\section*{Appendix: A gap that varies during a Floquet crossing}

Let $H(\theta,\lambda)$ be $2\pi$-periodic in the optical phase $\theta$ and depend on parameters $\lambda(\tau)$. If
\begin{equation}
i\hbar\,\partial_\tau\Psi=K(\lambda(\tau))\Psi,\qquad K=H-i\hbar\omega\,\partial_\theta ,
\end{equation}
then $\Psi(\theta=\omega t,\tau=t)$ solves the Schr\"odinger equation. By the adiabatic theorem, in the limit of slow $\lambda$ a state prepared in an eigenmode of $K$ with isolated quasienergy $\varepsilon$ follows that mode, parallel-transported, with the phase factor $\exp(-i\int\varepsilon\,d\tau/\hbar)$. At an avoided crossing, the Landau--Zener formula for the jump probability assumes a constant gap. We drop this assumption.

\subsection*{Where the assumption enters}

To model bond softening in H$_2^+$, take electronic states $g$ and $u$ coupled by $\mu\mathcal{E}(\tau)\cos\theta$, with constant dipole $\mu$ and field envelope $\mathcal{E}$. The nuclei separate classically at constant speed $v$, and the splitting $E_u-E_g$ falls through $\hbar\omega$ at $\tau=0$ with constant slope $-A$. We retain the two Floquet states $|g\rangle$ and $|u\rangle e^{-i\theta}$, whose diabatic quasienergies are $\varepsilon_1=E_g$ and $\varepsilon_2=E_u-\hbar\omega$. Averaging over $\theta$ and omitting a multiple of the identity gives, with Pauli matrices $\sigma_j$,
\begin{equation}
K=\tfrac12\left[\beta\tau\,\sigma_z+G(\tau)\,\sigma_x\right],\qquad G=\mu\mathcal{E},
\end{equation}
where $\beta=d(\varepsilon_1-\varepsilon_2)/d\tau=Av>0$. The assumption replaces $G(\tau)$ by $G_0=G(0)$. The probability of remaining in the diabatic state, and so jumping the gap, is then
\begin{equation}
P_0=e^{-\Gamma_0},\qquad \Gamma_0=\frac{\pi G_0^2}{2\hbar\beta}.
\label{eq:lz}
\end{equation}

\subsection*{First correction}

Let $G$ be a smooth, bounded function of $\tau/T$, with $T\gg G_0/\beta$ and $T\gg\sqrt{\hbar/\beta}$. The derivatives $G_1=\dot G(0)$ and $G_2=\ddot G(0)$ are of order $T^{-1}$ and $T^{-2}$. Substitute $\Psi=U\Psi'$ with
\begin{equation}
U=e^{-i\varphi\sigma_y/2},\qquad \tan\varphi=\frac{G(\tau)-G_0}{\beta\tau}.
\end{equation}
Since $\varphi\to0$ as $\tau\to\pm\infty$, the jump probability is unchanged. The generator $K'=U^\dagger KU-i\hbar U^\dagger\dot U$ is
\begin{equation}
K'=\tfrac12\left[\left(\frac{\beta\tau}{\cos\varphi}+G_0\sin\varphi\right)\sigma_z
+G_0\cos\varphi\,\sigma_x-\hbar\dot\varphi\,\sigma_y\right].
\end{equation}
Near the crossing, $\varphi=(G_1+G_2\tau/2)/\beta+O(T^{-3})$. Through order $T^{-2}$, the $\sigma_z$ coefficient in the bracket is therefore $\beta'\tau+G_0G_1/\beta$, whose constant term shifts the crossing time. The other two coefficients are constant and add in quadrature to a gap $G'$. To this order,
\begin{equation}
\beta'=\beta+\frac{G_1^2+G_0G_2}{2\beta},\qquad
G'^2=G_0^2\left(1-\frac{G_1^2}{\beta^2}\right).
\end{equation}
This is again a linear sweep with constant gap, so Eq.~\eqref{eq:lz} applies with $G'$ and $\beta'$. Expanding $G'^2/\beta'$ gives
\begin{equation}
P=e^{-\Gamma_0(1+\delta)},\qquad
\delta=-\frac{3G_1^2+G_0G_2}{2\beta^2}.
\end{equation}
The term of order $T^{-1}$ vanishes.

For a Gaussian envelope, $G=G_p\exp[-(\tau/T+s)^2/2]$, the crossing occurs a time $sT$ after the peak, and
\begin{equation}
\delta=\frac12\left(\frac{G_p}{\beta T}\right)^2(1-4s^2)\,e^{-s^2}.
\end{equation}
The correction lowers $P$ for $|s|<1/2$ and raises it for $|s|>1/2$. The magnitude of $\delta$ is largest at $s^2=5/4$, where it equals $2e^{-5/4}(G_p/\beta T)^2$.

\subsection*{Size at 800 nm}

Take $\hbar\omega=1.55$~eV, a peak field of 0.3~V/\AA{} and $T=10$~fs. The assumed model parameters are $\mu/e=1.2$~\AA{} (with $e$ here the elementary charge), $A=2$~eV/\AA{} and $v=0.1$~\AA/fs. Then $G_p=0.36$~eV and $\beta=0.20$~eV/fs, so that $G_p/\beta=1.80$~fs and $\sqrt{\hbar/\beta}=1.81$~fs, both below $T/5$.

For a crossing at the peak, $\Gamma_0=1.55$ and $\delta=1.6\%$, which lowers the jump probability from 0.213 to 0.208. At $s=1$, $\Gamma_0=0.569$ and $\delta=-1.8\%$, which raises it from 0.566 to 0.572. Over all crossing times in the pulse, the first correction changes the model's Landau--Zener exponent by at most $1.9\%$.

The relative correction $\delta$ to the exponent is plotted against the crossing time $s$ for $T=10$~fs and $T=20$~fs, with $G_p=0.36$~eV and $\beta=0.20$~eV/fs held fixed. It is positive near the peak of the pulse, changes sign at $|s|=1/2$ and is largest in magnitude on the flanks, at $|s|=1.12$, where it raises the jump probability. Doubling $T$ reduces the correction by a factor of four.

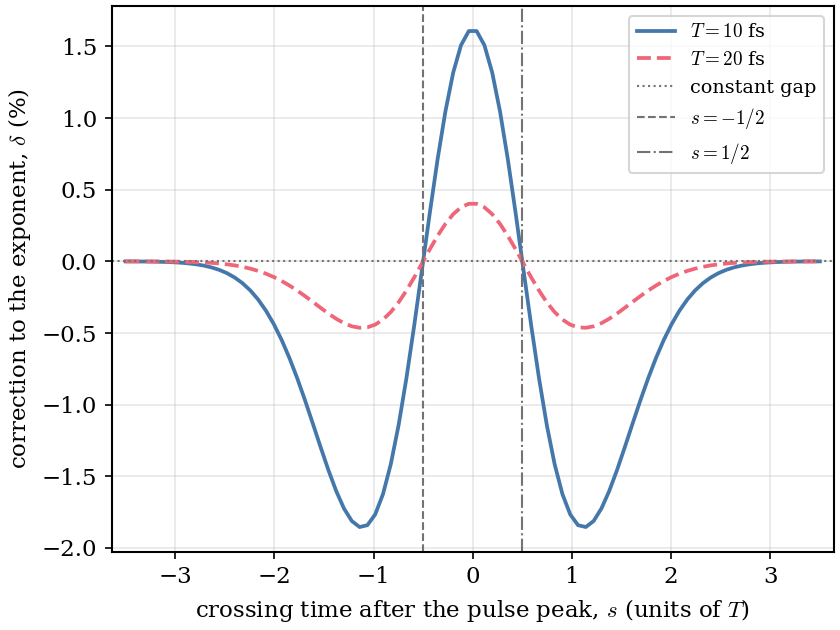

